# Band bending from a capacitance meter

The band bending $\psi$ in the silicon under a gate can be probed with light. A strong flash nearly flattens the bands, and a gate whose charge is held fixed jumps in voltage by almost the bending lost. The capacitance $C$ is found without light, from the charge that flows when the gate voltage $V$ is changed slowly. The two results are tied together by the oxide.

If the oxide holds no charge, it takes the part of the voltage that the silicon leaves over, and the gate charge per area is

$$Q = C_{\text{ox}}(V-\psi),$$

where $C_{\text{ox}}$ is the oxide capacitance per area. Each dashed line below is this equation at one gate voltage, counted without the constant work-function difference. The solid curve is the charge that the silicon and its interface traps demand, calculated from classical equilibrium electrostatics for n-type silicon under 10 nm of oxide. The device settles where the two meet, at a black dot.

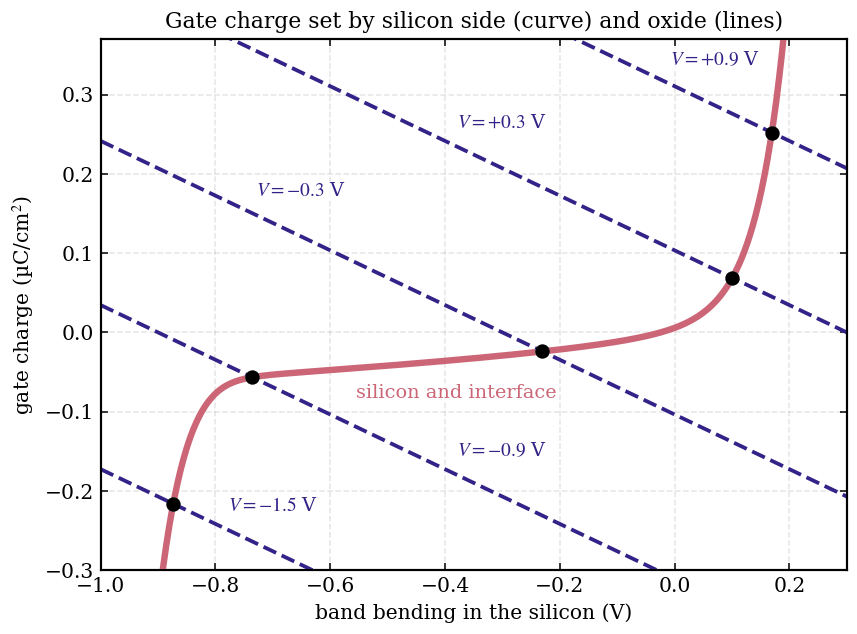

The slope of the dashed lines gives $C_{\text{ox}}$. The line for $V=-0.3$ V falls from 0.24 µC/cm² at the left edge to zero at $\psi=-0.3$ V, so $C_{\text{ox}}\approx 0.24/0.70\approx 0.34$ µF/cm².

Now step from one dot to the next. The gate voltage changes by $\Delta V=0.6$ V, and subtracting the two line equations gives the mean capacitance over the step:

$$C=\frac{\Delta Q}{\Delta V}=C_{\text{ox}}\left(1-\frac{\Delta\psi}{\Delta V}\right).$$

Between the two leftmost dots the bending changes by about 0.14 V, so $C\approx 0.34\,(1-0.14/0.60)\approx 0.26$ µF/cm². The vertical step, about 0.16 µC/cm², gives $0.16/0.60\approx 0.27$ µF/cm², the same within reading error.

Read the horizontal distance to the next dot, at $V=-0.3$ V, and repeat the sum. You should find only about 0.05 µF/cm². Along this flat stretch of the curve the silicon takes most of the added voltage, and little is left to charge the oxide.

For small steps the relation can be turned round:

$$\frac{d\psi}{dV}=1-\frac{C}{C_{\text{ox}}}.$$

Adding up the right-hand side over a voltage sweep gives the change in band bending. The shape of the solid curve never entered, so neither the doping nor the number of traps has to be known.

What the relation does require is patience. At the leftmost dot the silicon surface is inverted, and its holes are supplied by slow thermal generation. For a carrier lifetime of 1 µs, a 1 Hz signal there already finds only 0.030 µF/cm². Put into the formula, that value would hand the silicon nine tenths of each added volt, while the two leftmost dots show it taking about a quarter.